# A thickness test for missing Fermi-arc crossings

In a 40-layer slab of a two-band Weyl-semimetal lattice model, no state lies at the Fermi energy at $k_z=0.97k_0$ or $1.03k_0$, with a node at $k_0=1.257$ (lattice constant 1). Either the surface binds no state there, or a bound state mixes with its partner on the opposite surface. The half-space solutions in Fig. 1 predict which explanation holds at each momentum.

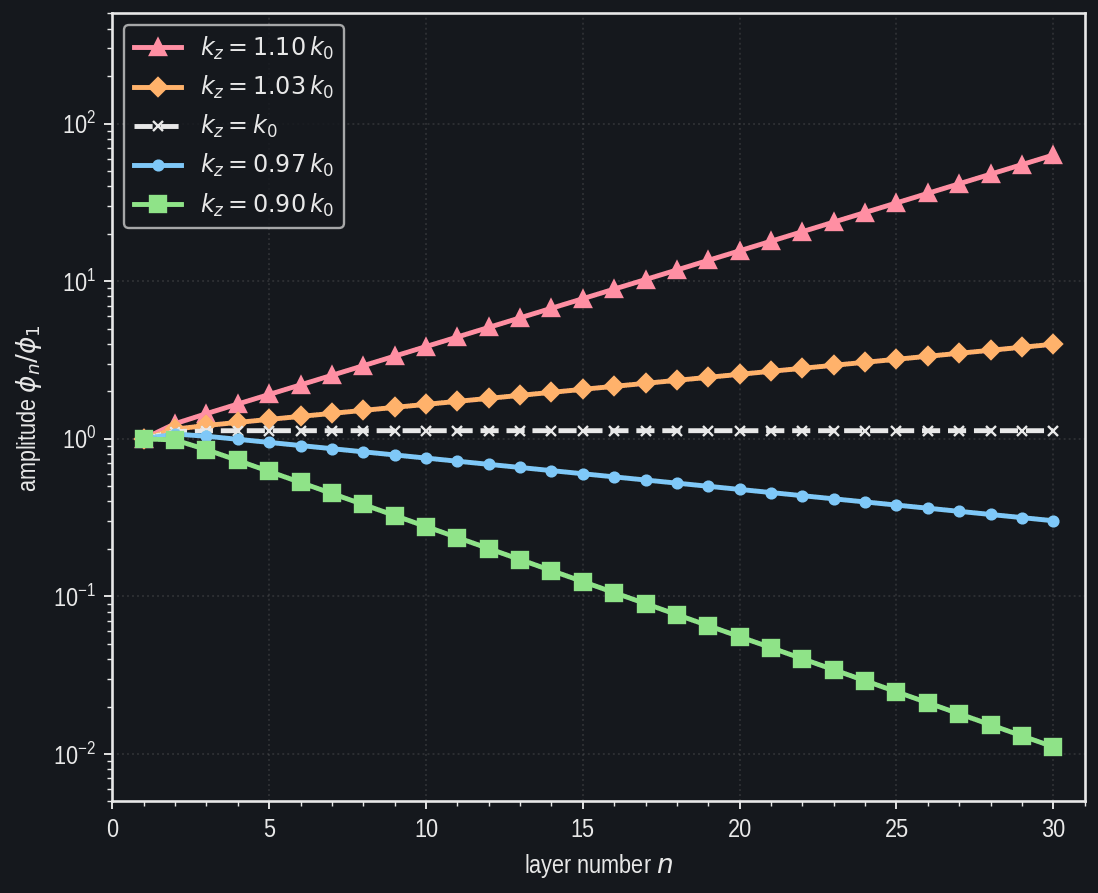

**Figure 1.** Amplitude $\phi_n$ on layer $n$, relative to the first layer, for the zero-energy solution that vanishes just outside a half-space. The in-plane momentum $k_x$ follows the Fermi-arc equation, continued beyond the node for $k_z>k_0$. Only solutions that decay inward are surface states.

The two momenta lie equally far from the node, but only one of their curves falls with depth. Between layers 10 and 30 it drops by a factor of about 2.5, giving a decay length of $20/\ln 2.5\approx22$ layers, over half the slab thickness.

We therefore propose repeating the slab calculation with 320 layers. The Fermi contour should then end 0.006 from the node instead of 0.048, passing the sampled distance $0.03k_0\approx0.038$. Mixing predicts that the crossing returns at the momentum of the falling curve; a missing bound state predicts continued absence, as expected for its partner at every thickness.